# Dopant drift along a plug-flow reactor: margin comments

**The result.** TEOS, Si(OC₂H₅)₄, and trimethyl borate, B(OCH₃)₃, flow together through a hot duct and deposit borosilicate glass. Both are consumed at the surface by first-order reactions, with rate constants $k_{\rm Si}$ and $k_{\rm B}$. With $\kappa=k_{\rm B}/k_{\rm Si}$, the boron-to-silicon atomic ratio of the film deposited where the TEOS conversion is $X$ is

$$r(X)=\kappa f_0\,(1-X)^{\kappa-1},\qquad 0\le X<1 .$$

Here $\kappa>0$, and $f_0>0$ is the atomic ratio B/Si of the inlet gas.

## Comments on the symbols

**At "inlet atomic ratio".** Each TEOS molecule carries one silicon atom and each trimethyl borate molecule one boron atom. The atomic ratio of the gas therefore equals the ratio of the precursors' molar flows, $f_0=F_{\rm B}(0)/F_{\rm Si}(0)$.

**At "conversion".** $X$ is the fraction of the entering TEOS that has been consumed upstream of the point considered:

$$X=1-\frac{F_{\rm Si}}{F_{\rm Si}(0)} .$$

It is defined with molar flows $F_i=QC_i$, where $Q$ is the local volumetric flow and $C_i$ the concentration. A change of $Q$ by heating or by reaction products then leaves the definition intact.

**At "film ratio".** The surface consumes $k_iC_i$ moles of precursor $i$ per area and time, so $k_i$ has the unit m/s. Every consumed Si or B atom is taken to enter the film at the place of consumption. The film ratio is then a ratio of rates:

$$r=\frac{k_{\rm B}C_{\rm B}}{k_{\rm Si}C_{\rm Si}}=\kappa\,\frac{F_{\rm B}}{F_{\rm Si}} .\tag{1}$$

The factor $Q$ cancels because both species share the same gas stream. Equation (1) explains the prefactor: the film differs from the gas above it by the factor $\kappa$, even at the inlet. What remains is to find how $F_{\rm B}/F_{\rm Si}$ changes with $X$.

## First derivation: eliminate the position

**At "balance over a slice".** Let $z$ be the distance from the inlet and $p$ the depositing surface per unit length. In steady plug flow, the loss of molar flow across a slice equals the consumption on its surface:

$$\frac{dF_{\rm Si}}{dz}=-p\,k_{\rm Si}\frac{F_{\rm Si}}{Q},\qquad
\frac{dF_{\rm B}}{dz}=-p\,k_{\rm B}\frac{F_{\rm B}}{Q} .$$

**At "divide the equations".** With $p$, $k_{\rm Si}$ and $Q$ positive, $F_{\rm Si}$ falls strictly with $z$. Each position thus has its own value of $F_{\rm Si}$, which can replace $z$ as the independent variable. Division gives

$$\frac{dF_{\rm B}}{dF_{\rm Si}}=\kappa\,\frac{F_{\rm B}}{F_{\rm Si}} .$$

The quantities $p$, $Q$ and $k_{\rm Si}$ have dropped out, so each may vary along the duct. The ratio $\kappa$ has not dropped out, and the next step takes it as constant.

**At "integrate".** Separate the variables and integrate from the inlet to the point considered:

$$\ln\frac{F_{\rm B}}{F_{\rm B}(0)}=\kappa\ln\frac{F_{\rm Si}}{F_{\rm Si}(0)}=\kappa\ln(1-X).$$

Hence $F_{\rm B}=F_{\rm B}(0)(1-X)^{\kappa}$. Dividing by $F_{\rm Si}=F_{\rm Si}(0)(1-X)$ yields

$$\frac{F_{\rm B}}{F_{\rm Si}}=f_0(1-X)^{\kappa-1}.$$

Insertion in (1) gives $r=\kappa f_0(1-X)^{\kappa-1}$.

## Second derivation: a chain of stirred cells

**At "plug flow".** Replace the duct by $n$ cells in series, each perfectly mixed inside, with no flow back to the cell before. Plug flow up to conversion $X$ is the limit $n\to\infty$ with $X$ held fixed. This route solves no differential equation.

**At "balance over a cell".** Cell $j$ has depositing area $A_j$ and outgoing volumetric flow $Q_j$. Its gas has the composition of its outflow. Choose the areas so that $a=k_{\rm Si}A_j/Q_j$ is the same in every cell. The steady balances are

$$F_{{\rm Si},j-1}-F_{{\rm Si},j}=a\,F_{{\rm Si},j},\qquad
F_{{\rm B},j-1}-F_{{\rm B},j}=\kappa a\,F_{{\rm B},j}.$$

Each cell therefore divides the silicon flow by $1+a$ and the boron flow by $1+\kappa a$. After $n$ cells,

$$1-X=(1+a)^{-n},\qquad \frac{F_{{\rm B},n}}{F_{\rm B}(0)}=(1+\kappa a)^{-n}.$$

By (1), the film in the last cell has the ratio

$$r_n=\kappa f_0\left(\frac{1+a}{1+\kappa a}\right)^{n}.\tag{2}$$

**At "let the cells become small".** For fixed $X$ the first relation gives $a=(1-X)^{-1/n}-1$, which tends to zero as $n$ grows. It also gives $n\ln(1+a)=-\ln(1-X)$ for every $n$. Therefore

$$n\ln(1+\kappa a)=-\frac{\ln(1+\kappa a)}{\ln(1+a)}\,\ln(1-X)\;\longrightarrow\;-\kappa\ln(1-X),$$

since $\ln(1+y)/y\to1$ as $y\to0$. Thus $(1+\kappa a)^{-n}\to(1-X)^{\kappa}$, while $(1+a)^n=(1-X)^{-1}$. Equation (2) becomes

$$r_n\to\kappa f_0(1-X)^{\kappa-1}.$$

## What each route assumes

**Shared premises.** Both routes take a steady state, first-order consumption of each precursor, a constant $\kappa$, a common gas stream, and local incorporation of every consumed Si and B atom.

**The first route** further assumes plug flow from the start: each cross-section has one composition, and axial diffusion is absent. It needs flows that are differentiable in $z$ and a TEOS flow that falls strictly, so that $z$ can be eliminated.

**The second route** further assumes complete mixing within each cell and no return flow between cells. It needs cell areas that give a common $a$, and it identifies plug flow with the limit of many cells. Before that limit, (2) describes a reactor with finite mixing.

## Comments on the conclusion

**At "uniform composition".** Taking the logarithm of the result relative to the inlet film gives

$$\ln\frac{r(X)}{r(0)}=(\kappa-1)\ln(1-X).$$

For $X>0$ the right side vanishes if and only if $\kappa=1$. For $\kappa>1$ the film becomes poorer in boron downstream, and for $\kappa<1$ it becomes richer. At $\kappa\ne1$, a small drift requires $|\kappa-1|\ln[1/(1-X)]\ll1$. As $X\to0$ the composition becomes uniform at $\kappa f_0$, which differs from the feed ratio $f_0$.

**At "high conversion".** Take a model feed with $f_0=$ 0.08 and a final conversion of 0.9. Two assumed rate-constant ratios, $\kappa=$ 1.6 and $\kappa=$ 0.6, show the two directions of drift. The results belong to this model and are not measured properties of the two precursors.

| Conversion $X$ | $r$ for $\kappa=$ 1.6 | $r$ for $\kappa=$ 0.6 |
|---|---|---|
| 0 | 0.128 | 0.0480 |
| 0.5 | 0.0844 | 0.0633 |
| 0.9 | 0.0322 | 0.121 |

**At "small enough conversion".** Let the film ratio at the outlet differ from that at the inlet by at most a fraction $\delta$. For $\kappa>1$ the condition is $(1-X)^{\kappa-1}\ge1-\delta$, and for $\kappa<1$ it is $(1-X)^{\kappa-1}\le1+\delta$. The largest permitted conversions are

$$X_\delta=1-(1-\delta)^{1/(\kappa-1)}\quad(\kappa>1),\qquad
X_\delta=1-(1+\delta)^{1/(\kappa-1)}\quad(\kappa<1).$$

With $\delta=$ 5 %, the model gives $X_\delta=$ 0.0819 for $\kappa=$ 1.6 and $X_\delta=$ 0.115 for $\kappa=$ 0.6.

**At "average composition".** The local ratio must not be confused with the ratio of all boron to all silicon deposited up to $X$. An atom balance gives the latter directly:

$$\bar r(X)=\frac{F_{\rm B}(0)-F_{\rm B}}{F_{\rm Si}(0)-F_{\rm Si}}
=f_0\,\frac{1-(1-X)^{\kappa}}{X}.$$

It tends to $\kappa f_0$ as $X\to0$ and to $f_0$ as $X\to1$. At the final conversion of the model, $\bar r$ is 0.0867 for $\kappa=$ 1.6 and 0.0666 for $\kappa=$ 0.6. An average close to the feed ratio thus does not show that the film is uniform.

The local ratio crosses the feed ratio and moves away on the other side, falling for $\kappa=$ 1.6 and rising for $\kappa=$ 0.6, while the average only approaches the feed ratio from its own side. The curves show $r$ and $\bar r$ against the conversion $X$ up to 0.9, with the feed ratio held at $f_0=$ 0.08 (horizontal line).

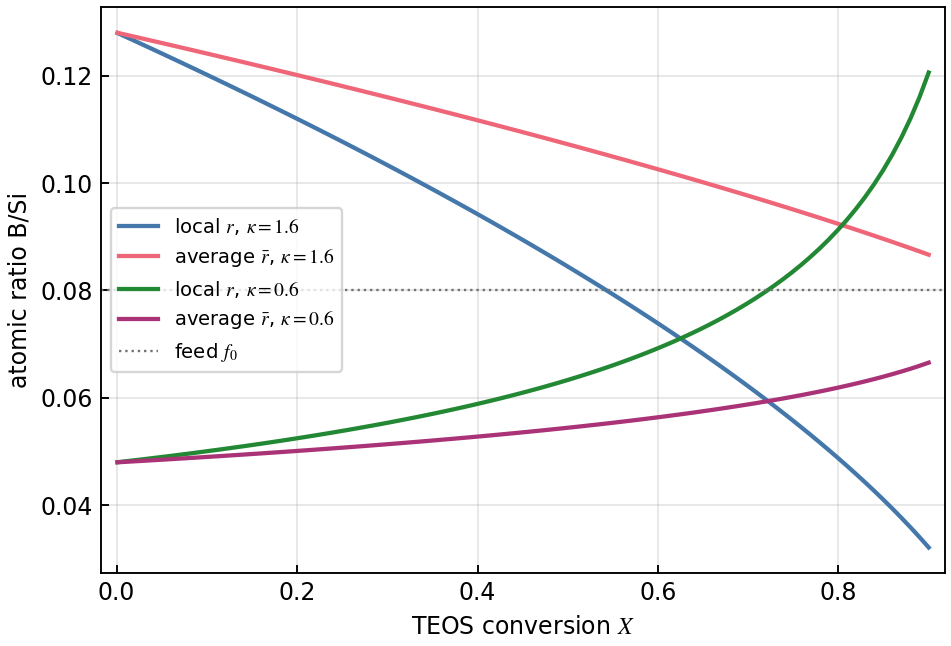

**At "where film and feed agree".** For $\kappa\ne1$, setting $r=f_0$ gives

$$X_*=1-\kappa^{-1/(\kappa-1)} .$$

This is 0.543 for $\kappa=$ 1.6 and 0.721 for $\kappa=$ 0.6. As $\kappa\to1$, $X_*$ tends to $1-1/e$.

**At "the ratio diverges".** For $\kappa<1$, $r$ grows without bound as $X\to1$. The boron flow, proportional to $(1-X)^\kappa$, still tends to zero. The divergence means that silicon runs out faster than boron, and the total amount of deposited boron stays finite.

**At "level the thickness by a temperature ramp".** Suppose $p$ is constant and a temperature ramp raises $k_{\rm Si}$ along a duct of length $L$ so that $k_{\rm Si}C_{\rm Si}$ stays constant. Silicon then deposits at the same rate everywhere, and $X=X_Lz/L$, where $X_L$ is the conversion at the outlet. If the ramp leaves $\kappa$ unchanged, the composition is

$$r(z)=\kappa f_0\left(1-X_L\frac zL\right)^{\kappa-1}.$$

Compared with a duct without the ramp that has the same $\kappa$ and the same outlet conversion $X_L$, the silicon deposition is levelled but the ratio $r(L)/r(0)=(1-X_L)^{\kappa-1}$ is unchanged, because it depends on $X_L$ and $\kappa$ alone.

**At "mix the gas instead".** For $n=1$, $a=X/(1-X)$, and (2) reduces to

$$r_1=\frac{\kappa f_0}{1+(\kappa-1)X}.$$

A single stirred cell deposits this one composition on its whole surface, whatever $\kappa$ and $X$ are. The drift thus needs a gas composition that changes along the surface. At the final conversion of the model with $\kappa=$ 1.6, $r_1$ is 0.0831, against 0.0322 at the outlet of the plug-flow duct.

**At "every consumed atom enters the film".** Relax this premise: let constant fractions $\eta_{\rm B}$ and $\eta_{\rm Si}$ of the consumed atoms enter the film locally, while the rest leaves as products that do not deposit. The precursor balances are unchanged, and (1) acquires the factor $\eta_{\rm B}/\eta_{\rm Si}$:

$$r=\frac{\eta_{\rm B}}{\eta_{\rm Si}}\,\kappa f_0(1-X)^{\kappa-1}.$$

The slope of $\ln r$ against $\ln(1-X)$ is still $\kappa-1$. The slope therefore gives the ratio of consumption rate constants, and the value at $X=0$ then gives the ratio of the incorporated fractions.